# Two leaks, one reading: the pressurised-tracer test of a silicon MEMS cavity

A sealed cavity is soaked in pressurised helium, waits in a helium-free environment, and then shows its leak by the helium that flows out. A small leak admits little helium. A large leak admits more, but loses it during the wait. One reading can therefore belong to two different leaks. A model with one volume, one leak and one instantaneous dose shows this in closed form.

## Premises and conventions

The cavity has a fixed volume $V$ = 1 mm³, or 0.001 mL. The soak lasts $t_1$ = 1 h and the wait lasts $t_2$ = 10 h. The absolute helium pressure during the soak is assumed to be $P_S$ = 400 kPa.

The premises are:

- The temperature is constant, and flow through the leak is molecular, so helium moves independently of air.
- The cavity is well mixed and holds no helium before the soak.
- The leak is the only helium path, and no helium is adsorbed or released by the walls.
- The outside helium pressure is $P_S$ during the soak and zero afterwards.

The leak size $L$ is the throughput of air from $P_0$ = 101.325 kPa into vacuum, in Pa m³/s. Molecular conductance is proportional to the mean molecular speed, so the helium conductance is $gL/P_0$, with

$$g=\sqrt{m_{\rm air}/m_{\rm He}}.$$

For mean molecular masses of 28.97 amu for air and 4.0026 amu for helium, $g$ = 2.69. The exchange rate of the cavity is

$$x=\frac{Lg}{VP_0}.$$

At fixed $V$, $P_0$ and $g$, $x$ is proportional to the leak size. The helium pressure $p$ inside obeys

$$\frac{dp}{dt}=x\,(p_{\rm out}-p),$$

and the reading, which is the helium throughput into vacuum at the end of the wait, is $Q=xVp$.

## The smallest model: one pulse of helium

Replace the soak by a pulse at its midpoint, with the same exposure $P_St_1$. For a pulse of width $w$ and pressure $P_St_1/w$, the balance gives an inside pressure

$$\frac{P_St_1}{w}\left(1-e^{-xw}\right)\;\longrightarrow\; xP_St_1\qquad (w\to0).$$

From the midpoint of the soak to the reading, the helium decays for a time

$$T=t_2+\frac{t_1}{2}.$$

The model reading is therefore

$$Q_{\rm m}(x)=VP_St_1\,x^2e^{-xT}.$$

One factor $x$ comes from filling the cavity and the other from emptying it into the detector. The exponential is the loss between the pulse and the reading.

### The peak

The logarithmic derivative is

$$\frac{d\ln Q_{\rm m}}{dx}=\frac{2}{x}-T.$$

It is positive below $x=2/T$ and negative above it. The model thus has one maximum, at

$$x_{\rm m}=\frac{2}{T}=\frac{2}{t_2+t_1/2},\qquad Q_{\rm m,max}=\frac{4VP_St_1}{e^2T^2}.$$

### The two leaks

Let $z=xT/2$, so that the peak lies at $z=1$. The reading as a fraction of the model peak is

$$\rho=\frac{Q_{\rm m}}{Q_{\rm m,max}}=z^2e^{2-2z}.$$

Suppose two leaks with size ratio $k>1$ give the same reading. Equating $\rho(z)$ and $\rho(kz)$ gives $k^2e^{-2(k-1)z}=1$, hence

$$z_{\rm small}=\frac{\ln k}{k-1},\qquad z_{\rm large}=\frac{k\ln k}{k-1}.$$

The expression $\ln k/(k-1)$ is the mean of $1/u$ over $1<u<k$. It falls continuously from 1 to 0 as $k$ grows from 1 to infinity. Since $\rho$ rises with $z$ below the peak, every fraction between 0 and 1 occurs for one value of $k$.

If the fraction is known instead of the ratio, the Lambert function, defined by $We^W=y$, gives

$$z_{\rm small}=-W_0\!\left(-\frac{\sqrt\rho}{e}\right),\qquad z_{\rm large}=-W_{-1}\!\left(-\frac{\sqrt\rho}{e}\right).$$

For a chosen ratio $k$ = 20, the positions are $z_{\rm small}$ = 0.158 and $z_{\rm large}$ = 3.15. Both leaks give the fraction $\rho$ = 0.134 of the model peak.

## The finite soak

Now let the outside pressure stay at $P_S$ for the whole soak. The inside pressure reaches $P_S(1-e^{-xt_1})$ and then decays for the time $t_2$, so

$$Q(x)=VP_S\,x\left(1-e^{-xt_1}\right)e^{-xt_2}.$$

The identity $1-e^{-2s}=2e^{-s}\sinh s$, with $s=xt_1/2$, connects this to the model:

$$Q(x)=Q_{\rm m}(x)\,\frac{\sinh s}{s}.$$

The midpoint pulse thus contains the whole exponential $e^{-xT}$. What remains is a factor that is even in $t_1$.

### One maximum, hence two leak sizes

Differentiating $\ln Q$ gives

$$\frac{d\ln Q}{dx}=\frac1x+\frac{t_1}{e^{xt_1}-1}-t_2.$$

The first two terms fall strictly from infinity to zero as $x$ increases. For $t_1,t_2>0$, the derivative therefore changes sign once, from positive to negative. The reading tends to zero at both ends of the range of $x$. It follows that every nonzero reading below the maximum fits two leak sizes, one on each side of the peak.

### Position of the maximum

In terms of $s$, the condition for the maximum $x_*$ is

$$\frac{2}{x_*}=T-\frac{t_1}{2}\left(\coth s-\frac1s\right),\qquad s=\frac{x_*t_1}{2}.$$

For small $s$ the bracket is $s/3$ to leading order. Inserting $x_*=2/T$ in this correction gives

$$x_*=\frac{2}{t_2+t_1/2}\left[1+\frac16\left(\frac{t_1}{T}\right)^2+\dots\right].$$

For $t_1\ll t_2$, the pulse model therefore gives the peak position correctly to first order in $t_1/t_2$. The relative correction starts at second order.

In the present cavity test, the finite-soak peak lies 0.152 percent above the model peak. The quadratic term alone gives 0.151 percent.

## Numbers for the cavity

The last two rows use the same reading, $Q_r$ = 7.31 × 10⁻¹¹ Pa m³/s, in both columns.

| Quantity | Pulse model | Finite soak |
|---|---:|---:|
| Exchange rate at peak (1/h) | 0.1905 | 0.1908 |
| Leak size at peak (Pa m³/s) | 1.993 × 10⁻⁹ | 1.996 × 10⁻⁹ |
| Peak reading (Pa m³/s) | 5.456 × 10⁻¹⁰ | 5.464 × 10⁻¹⁰ |
| Smaller leak at $Q_r$ (Pa m³/s) | 3.142 × 10⁻¹⁰ | 3.142 × 10⁻¹⁰ |
| Larger leak at $Q_r$ (Pa m³/s) | 6.284 × 10⁻⁹ | 6.306 × 10⁻⁹ |

The direction of the differences in the last three rows follows from $\sinh s>s$. At each model leak, the finite-soak reading is above $Q_r$. Both model leaks therefore lie between the two finite-soak solutions. The finite soak moves the smaller solution down and the larger one up.

## What this means for a pass limit

If parts pass whenever $Q<Q_r$, the test accepts leaks below the smaller solution and also leaks above the larger one. A single upper limit on the reading is not a single upper limit on leak size.

The leak size $L$ is varied in the figure, which shows the finite-soak reading $Q$ for $V$ = 1 mm³, $P_S$ = 400 kPa, $t_1$ = 1 h and $t_2$ = 10 h. The curve crosses the limit $Q_r$ at 3.14 × 10⁻¹⁰ Pa m³/s on the way up and at 6.31 × 10⁻⁹ Pa m³/s on the way down. Only leaks between these two sizes read above the limit; those on either side pass.

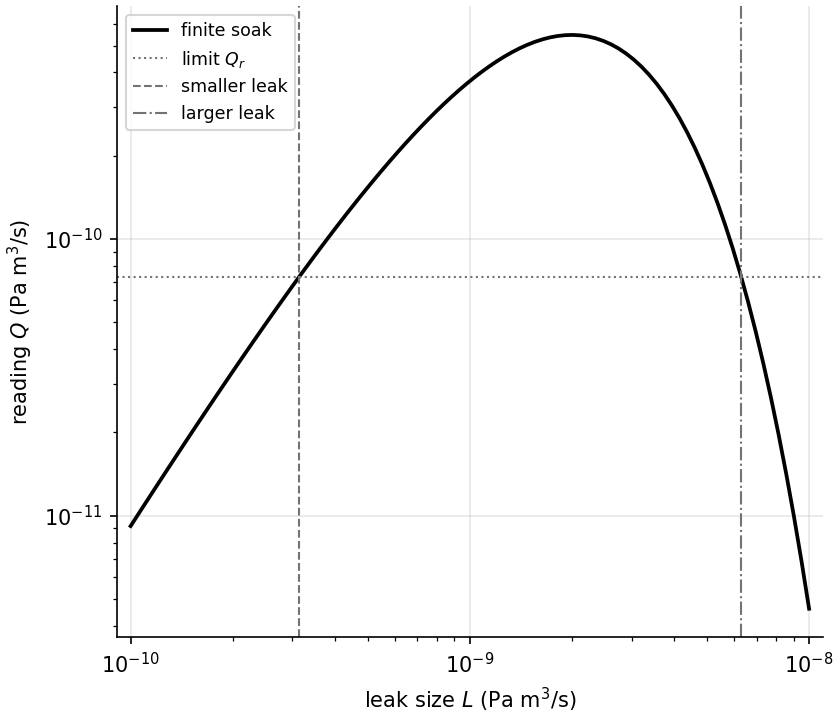

A second reading separates the two cases. Keep the outside helium pressure at zero and read again after a further time $\Delta$. The inside pressure has then fallen by the factor $e^{-x\Delta}$, so

$$\frac{Q_2}{Q_1}=e^{-x\Delta},\qquad x=\frac{1}{\Delta}\ln\frac{Q_1}{Q_2}.$$

This ratio falls strictly with $x$ and has one solution. For $\Delta$ = 5 h, the smaller finite-soak leak retains the fraction 0.861 of its first reading, while the larger retains 0.0491. The first reading supplies a pair of candidates, and the decay between readings selects one.